# Fundamental solution of the screened Poisson operator in $d$ dimensions

## Statement and conventions

Let $d\ge 1$ be an integer, $\kappa>0$ a constant with the dimension of an inverse length, and $r=|x|$ for $x\in\mathbb R^d$. The fundamental solution $G_d$ is the distribution that satisfies

$$(-\Delta+\kappa^2)\,G_d=\delta \quad\text{on }\mathbb R^d \tag{1}$$

and decays. Here "decays" means that outside some ball $G_d$ is a continuous function that tends to zero as $r\to\infty$. The claim is

$$G_d(r)=\frac{1}{(2\pi)^{d/2}}\left(\frac{\kappa}{r}\right)^{d/2-1}K_{d/2-1}(\kappa r),\qquad r>0. \tag{2}$$

The modified Bessel function of the second kind is defined, for real $\nu$ and $z>0$, by

$$K_\nu(z)=\int_0^\infty e^{-z\cosh u}\cosh(\nu u)\,du . \tag{3}$$

Since $\cosh(\nu u)$ is even in $\nu$, this definition gives $K_{-\nu}=K_\nu$. The Fourier transform is taken as

$$\hat f(k)=\int_{\mathbb R^d} f(x)\,e^{-ik\cdot x}\,d^dx ,$$

so that $\hat\delta=1$ and $-\Delta$ becomes multiplication by $k^2=|k|^2$.

## Uniqueness

Let $w$ be the difference of two decaying solutions of (1). Then $(-\Delta+\kappa^2)w=0$. Choose a smooth function $\chi$ of compact support that equals 1 on a ball outside which $w$ is continuous and bounded. In the decomposition $w=\chi w+(1-\chi)w$ the first term is a distribution of compact support and the second is a bounded function. Both are tempered, so $w$ has a Fourier transform, and

$$(k^2+\kappa^2)\,\hat w=0 .$$

The function $1/(k^2+\kappa^2)$ is smooth because $\kappa>0$, and its derivatives are bounded. It may therefore multiply a tempered distribution. Multiplication gives $\hat w=0$, hence $w=0$. There is at most one decaying solution.

## Construction from Gaussians

For every $k$,

$$\frac{1}{k^2+\kappa^2}=\int_0^\infty e^{-t(k^2+\kappa^2)}\,dt . \tag{4}$$

The factor $e^{-tk^2}$ is the transform of a normalised Gaussian. To see this in one dimension, put $g(x)=(4\pi t)^{-1/2}e^{-x^2/4t}$. Then $g'=-xg/(2t)$, so $-ixg=2it\,g'$, and an integration by parts gives

$$\frac{d\hat g}{dk}=\int_{-\infty}^{\infty}(-ix)\,g\,e^{-ikx}\,dx=2it\int_{-\infty}^{\infty}g'\,e^{-ikx}\,dx=2it\,(ik)\,\hat g=-2tk\,\hat g .$$

With $\hat g(0)=1$ the solution is $\hat g(k)=e^{-tk^2}$. The product of $d$ such factors shows that $(4\pi t)^{-d/2}e^{-r^2/4t}$ has the transform $e^{-tk^2}$ in $d$ dimensions.

Equation (4) therefore suggests the function

$$G_d(r)=\int_0^\infty (4\pi t)^{-d/2}\,e^{-\kappa^2t-r^2/4t}\,dt . \tag{5}$$

It remains to show that it solves the problem.

**Integrability.** The integrand is positive, so Tonelli's theorem permits the $x$ integral to be done first. The Gaussian integrates to 1, and

$$\int_{\mathbb R^d}G_d\,d^dx=\int_0^\infty e^{-\kappa^2t}\,dt=\frac1{\kappa^2}. \tag{6}$$

Thus $G_d$ is an integrable function and defines a tempered distribution.

**Equation.** By (6), the integrand multiplied by $e^{-ik\cdot x}$ is absolutely integrable over $x$ and $t$ together. Fubini's theorem and (4) then give $\hat G_d(k)=1/(k^2+\kappa^2)$. Hence $(k^2+\kappa^2)\hat G_d=1=\hat\delta$, and since the Fourier transform is injective on tempered distributions, (1) holds.

**Decay.** For $r\ge1$, in any fixed unit of length, the integrand of (5) is bounded by its value at $r=1$, which is integrable in $t$. At fixed $t$ it tends to zero as $r\to\infty$. Dominated convergence gives $G_d(r)\to0$, and the same theorem gives continuity for $r>0$.

The function (5) is therefore the decaying solution.

## Reduction to the Bessel function

For $r>0$ substitute

$$t=\frac{r}{2\kappa}\,e^{u},\qquad dt=t\,du,\qquad -\infty<u<\infty .$$

The two terms of the exponent become equal in weight:

$$\kappa^2t+\frac{r^2}{4t}=\frac{\kappa r}{2}\left(e^{u}+e^{-u}\right)=\kappa r\cosh u .$$

With $\nu=d/2-1$ the remaining power is

$$t^{-d/2}\,dt=t^{-\nu}\,du=\left(\frac{2\kappa}{r}\right)^{\nu}e^{-\nu u}\,du .$$

Hence

$$G_d(r)=(4\pi)^{-d/2}\left(\frac{2\kappa}{r}\right)^{\nu}\int_{-\infty}^{\infty}e^{-\nu u-\kappa r\cosh u}\,du .$$

The odd part of $e^{-\nu u}$ integrates to zero and the even part is $\cosh(\nu u)$, so by (3) the integral equals $2K_\nu(\kappa r)$. The numerical factor is

$$(4\pi)^{-d/2}\,2^{\nu+1}=2^{-d}\,\pi^{-d/2}\,2^{d/2}=(2\pi)^{-d/2},$$

which proves (2).

## One, two and three dimensions

For $d=2$ the index is $\nu=0$. For $d=1$ and $d=3$ it is $\nu=\mp\tfrac12$, and both cases need $K_{1/2}$. In (3) write $\cosh u=1+2\sinh^2(u/2)$ and put $s=\sinh(u/2)$, so that $\cosh(u/2)\,du=2\,ds$. Then

$$K_{1/2}(z)=2e^{-z}\int_0^\infty e^{-2zs^2}\,ds=\sqrt{\frac{\pi}{2z}}\;e^{-z}.$$

For $d=1$, equation (2) gives

$$G_1=\frac{1}{\sqrt{2\pi}}\sqrt{\frac{|x|}{\kappa}}\,\sqrt{\frac{\pi}{2\kappa|x|}}\;e^{-\kappa|x|}=\frac{e^{-\kappa|x|}}{2\kappa}.$$

For $d=3$ it gives

$$G_3=\frac{1}{(2\pi)^{3/2}}\sqrt{\frac{\kappa}{r}}\,\sqrt{\frac{\pi}{2\kappa r}}\;e^{-\kappa r}=\frac{e^{-\kappa r}}{4\pi r}.$$

Together with the case $d=2$ the results are

| $d$ | $G_d$ |
|---|---|
| 1 | $e^{-\kappa\lvert x\rvert}/(2\kappa)$ |
| 2 | $K_0(\kappa r)/(2\pi)$ |
| 3 | $e^{-\kappa r}/(4\pi r)$ |

## The limit of vanishing screening

As $\kappa$ decreases to zero at fixed $r>0$, the integrand of (5) increases. Monotone convergence permits the limit under the integral sign. For $d>2$ the substitution $s=r^2/(4t)$ yields

$$\lim_{\kappa\to0}G_d=(4\pi)^{-d/2}\left(\frac{r^2}{4}\right)^{1-d/2}\int_0^\infty s^{d/2-2}e^{-s}\,ds=\frac{\Gamma(d/2-1)}{4\pi^{d/2}\,r^{d-2}} . \tag{7}$$

The integral converges at $s=0$ because $d/2-2>-1$.

The limit, called $G_d^{(0)}$, is a fundamental solution of $-\Delta$. For a smooth test function $f$ of compact support, (1) reads

$$\int_{\mathbb R^d} G_d\,(-\Delta f+\kappa^2f)\,d^dx=f(0).$$

For $\kappa\le\kappa_1$, with $\kappa_1$ fixed, the integrand is bounded in magnitude by $G_d^{(0)}(|\Delta f|+\kappa_1^2|f|)$. This bound is integrable, since $r^{2-d}$ times the radial volume factor $r^{d-1}$ is $r$. Dominated convergence gives $\int G_d^{(0)}(-\Delta f)\,d^dx=f(0)$.

For $d=1$ and $d=2$ the limiting integrand behaves as $t^{-d/2}$ at large $t$, and $G_d$ grows without bound as $\kappa\to0$. Differences of $G_d$ stay finite, as the next section shows.

## Radial derivative and source strength

On any interval $a\le r\le b$ with $a>0$, the $r$ derivative of the integrand in (5) is bounded in magnitude by

$$\frac{b}{2t}\,(4\pi t)^{-d/2}\,e^{-\kappa^2t-a^2/4t},$$

which is integrable in $t$. Differentiation under the integral sign is therefore allowed. It produces the factor $-r/(2t)=-2\pi r/(4\pi t)$, so that

$$\frac{dG_d}{dr}=-2\pi r\,G_{d+2}(r). \tag{8}$$

Here $G_{d+2}$ is the function (5) with $d+2$ in place of $d$, evaluated at the same $r$ and $\kappa$. Repeated use of (8) shows that $G_d$ is smooth for $r>0$. There (1) holds in the ordinary sense:

$$\frac{1}{r^{d-1}}\frac{d}{dr}\left(r^{d-1}\frac{dG_d}{dr}\right)=\kappa^2G_d,\qquad r>0. \tag{9}$$

Equation (8) also settles the two low dimensions. By (7), $G_3\to1/(4\pi r)$ and $G_4\to1/(4\pi^2r^2)$ as $\kappa\to0$, and both limits are approached monotonically. Integration of (8) between $r$ and a fixed $r_0>0$ gives

$$G_1(r)-G_1(r_0)\to\frac{r_0-r}{2},\qquad G_2(r)-G_2(r_0)\to\frac{1}{2\pi}\ln\frac{r_0}{r}.$$

The strength of the source follows from the outward flux of $-\nabla G_d$ through a small sphere. The unit sphere in $\mathbb R^d$ has area $\omega_d=2\pi^{d/2}/\Gamma(d/2)$, where $\omega_1=2$ counts the two end points. By (8) the flux is

$$-\omega_d\,r^{d-1}\frac{dG_d}{dr}=2\pi\,\omega_d\,r^{d}\,G_{d+2}(r).$$

The substitution $t=r^2s$ in (5), written for $d+2$, gives

$$r^d\,G_{d+2}(r)=\int_0^\infty(4\pi s)^{-(d+2)/2}\,e^{-(\kappa r)^2s-1/(4s)}\,ds .$$

The right-hand side depends on $\kappa r$ alone. As $r\to0$ it tends, by (7) with $d+2$ in place of $d$ and unit radius, to $\Gamma(d/2)/(4\pi^{d/2+1})$. Hence

$$\lim_{r\to0}\left(-\omega_d\,r^{d-1}\frac{dG_d}{dr}\right)=2\pi\cdot\frac{2\pi^{d/2}}{\Gamma(d/2)}\cdot\frac{\Gamma(d/2)}{4\pi^{d/2+1}}=1 . \tag{10}$$

The flux out of the origin is 1, in agreement with the unit weight of $\delta$ in (1).

## The London field of a single vortex

Consider a model superconducting wiring metal that fills all space, is isotropic and has a uniform penetration depth $\lambda$. One straight, singly quantised vortex line lies on the $z$ axis. Let $\rho$ and $\varphi$ be the polar coordinates in the plane normal to it. SI units are used, with $\Phi_0=h/(2e)$. The premises are the static Ampère law $\nabla\times\mathbf B=\mu_0\mathbf J$ and the London current

$$\mathbf J=\frac{1}{\mu_0\lambda^2}\left(\frac{\Phi_0}{2\pi}\nabla\varphi-\mathbf A\right),\qquad \mathbf B=\nabla\times\mathbf A,\qquad \nabla\varphi=\frac{\hat{\boldsymbol\varphi}}{\rho}. \tag{11}$$

The vortex core is thereby idealised as a line.

**The source.** The field $\mathbf v=\nabla\varphi$ has the components $v_x=-y/\rho^2$ and $v_y=x/\rho^2$. For a test function $f(x,y)$, its distributional curl along $z$ is

$$-\int\left(v_y\,\partial_xf-v_x\,\partial_yf\right)dx\,dy=-\int_0^{2\pi}\!\!\int_0^\infty\frac{1}{\rho}\frac{\partial f}{\partial\rho}\,\rho\,d\rho\,d\varphi=2\pi f(0).$$

Hence $\nabla\times\nabla\varphi=2\pi\,\delta^2(\boldsymbol\rho)\,\hat{\mathbf z}$. The curl of the London current, combined with Ampère's law, becomes

$$\mathbf B+\lambda^2\,\nabla\times(\nabla\times\mathbf B)=\Phi_0\,\delta^2(\boldsymbol\rho)\,\hat{\mathbf z}.$$

**The field.** Take $\mathbf B=B(\rho)\hat{\mathbf z}$, which has no divergence. Then $\nabla\times(\nabla\times\mathbf B)=-\Delta B\,\hat{\mathbf z}$, and

$$\left(-\Delta+\frac1{\lambda^2}\right)B=\frac{\Phi_0}{\lambda^2}\,\delta^2(\boldsymbol\rho).$$

This is (1) for $d=2$ and $\kappa=1/\lambda$, with a source of weight $\Phi_0/\lambda^2$. The decaying solution is

$$B(\rho)=\frac{\Phi_0}{2\pi\lambda^2}\,K_0\!\left(\frac{\rho}{\lambda}\right). \tag{12}$$

By (6) its total flux is $(\Phi_0/\lambda^2)\,\lambda^2=\Phi_0$.

**The current.** Ampère's law gives $J_\varphi=-B'(\rho)/\mu_0$. Equation (8) with $G_4=\kappa K_1(\kappa r)/(4\pi^2r)$ gives $dG_2/dr=-\kappa K_1(\kappa r)/(2\pi)$. Therefore

$$J_\varphi(\rho)=\frac{\Phi_0}{2\pi\mu_0\lambda^3}\,K_1\!\left(\frac{\rho}{\lambda}\right). \tag{13}$$

**The enclosed flux.** For $d=2$, equation (9) reads $\rho\,G_2=\lambda^2(\rho\,G_2')'$. Integrate it from 0 to $R$ and use (10), which states that $2\pi\rho\,G_2'\to-1$ at the origin:

$$\Phi(R)=\frac{\Phi_0}{\lambda^2}\int_0^R2\pi\rho\,G_2\,d\rho=\Phi_0\left[1+2\pi R\,G_2'(R)\right]=\Phi_0\left[1-\frac R\lambda K_1\!\left(\frac R\lambda\right)\right]. \tag{14}$$

## Numerical illustration

Let the model metal have an assumed penetration depth $\lambda=$ 100 nm. With $\Phi_0=$ 2.068 × 10⁻¹⁵ V s, the prefactor of (12) is 0.0329 T and that of (13) is 2.62 × 10¹¹ A/m². Equations (12), (13) and (14) give the following values, where the last column is the fraction of the flux quantum inside the radius $\rho$.

| $\rho$ (nm) | $B$ (T) | $J_\varphi$ (A/m²) | $\Phi(\rho)/\Phi_0$ |
|---|---|---|---|
| 20 | 0.0577 | 1.25 × 10¹² | 0.0448 |
| 50 | 0.0304 | 4.34 × 10¹¹ | 0.172 |
| 100 | 0.0139 | 1.58 × 10¹¹ | 0.398 |
| 300 | 0.00114 | 1.05 × 10¹⁰ | 0.880 |

Since $B>0$, the enclosed flux increases continuously from 0 to $\Phi_0$, and one radius $R_{1/2}$ encloses half of it. By (14) this radius satisfies

$$\frac{R_{1/2}}{\lambda}\,K_1\!\left(\frac{R_{1/2}}{\lambda}\right)=\frac12 ,$$

whose root is $R_{1/2}/\lambda=$ 1.257. In the model metal half of the flux quantum therefore passes within 126 nm of the vortex axis.

The enclosed flux fraction climbs through one half at $R_{1/2}$ and then levels off towards 1, so that the outer part of the flux is spread over a wide range of radii. The curve shows $\Phi(\rho)/\Phi_0$ from (14) against the radius $\rho$, with the penetration depth held at $\lambda=$ 100 nm.

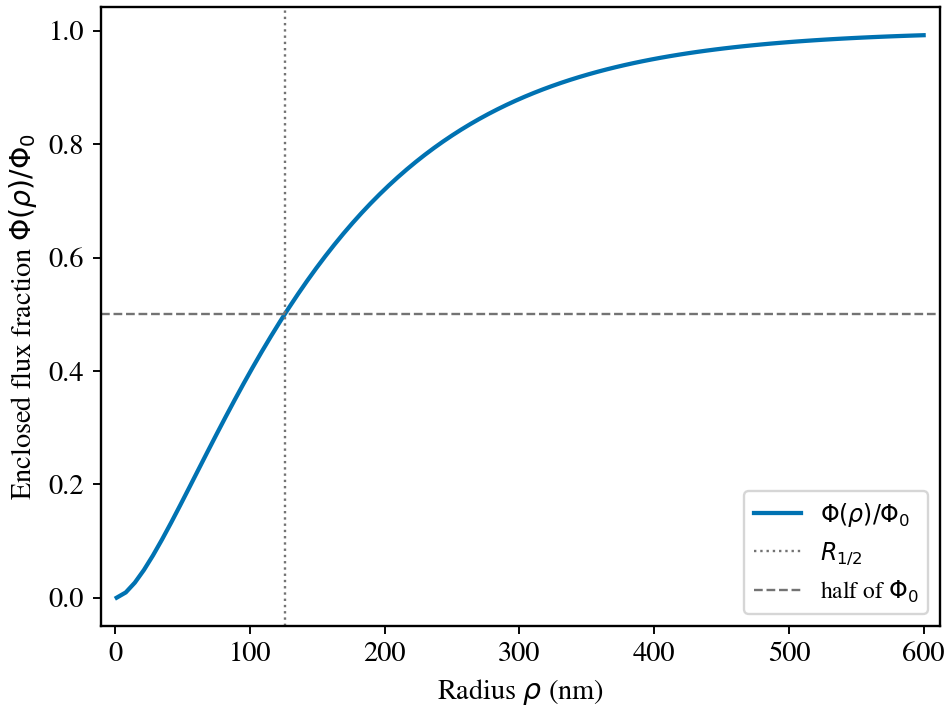

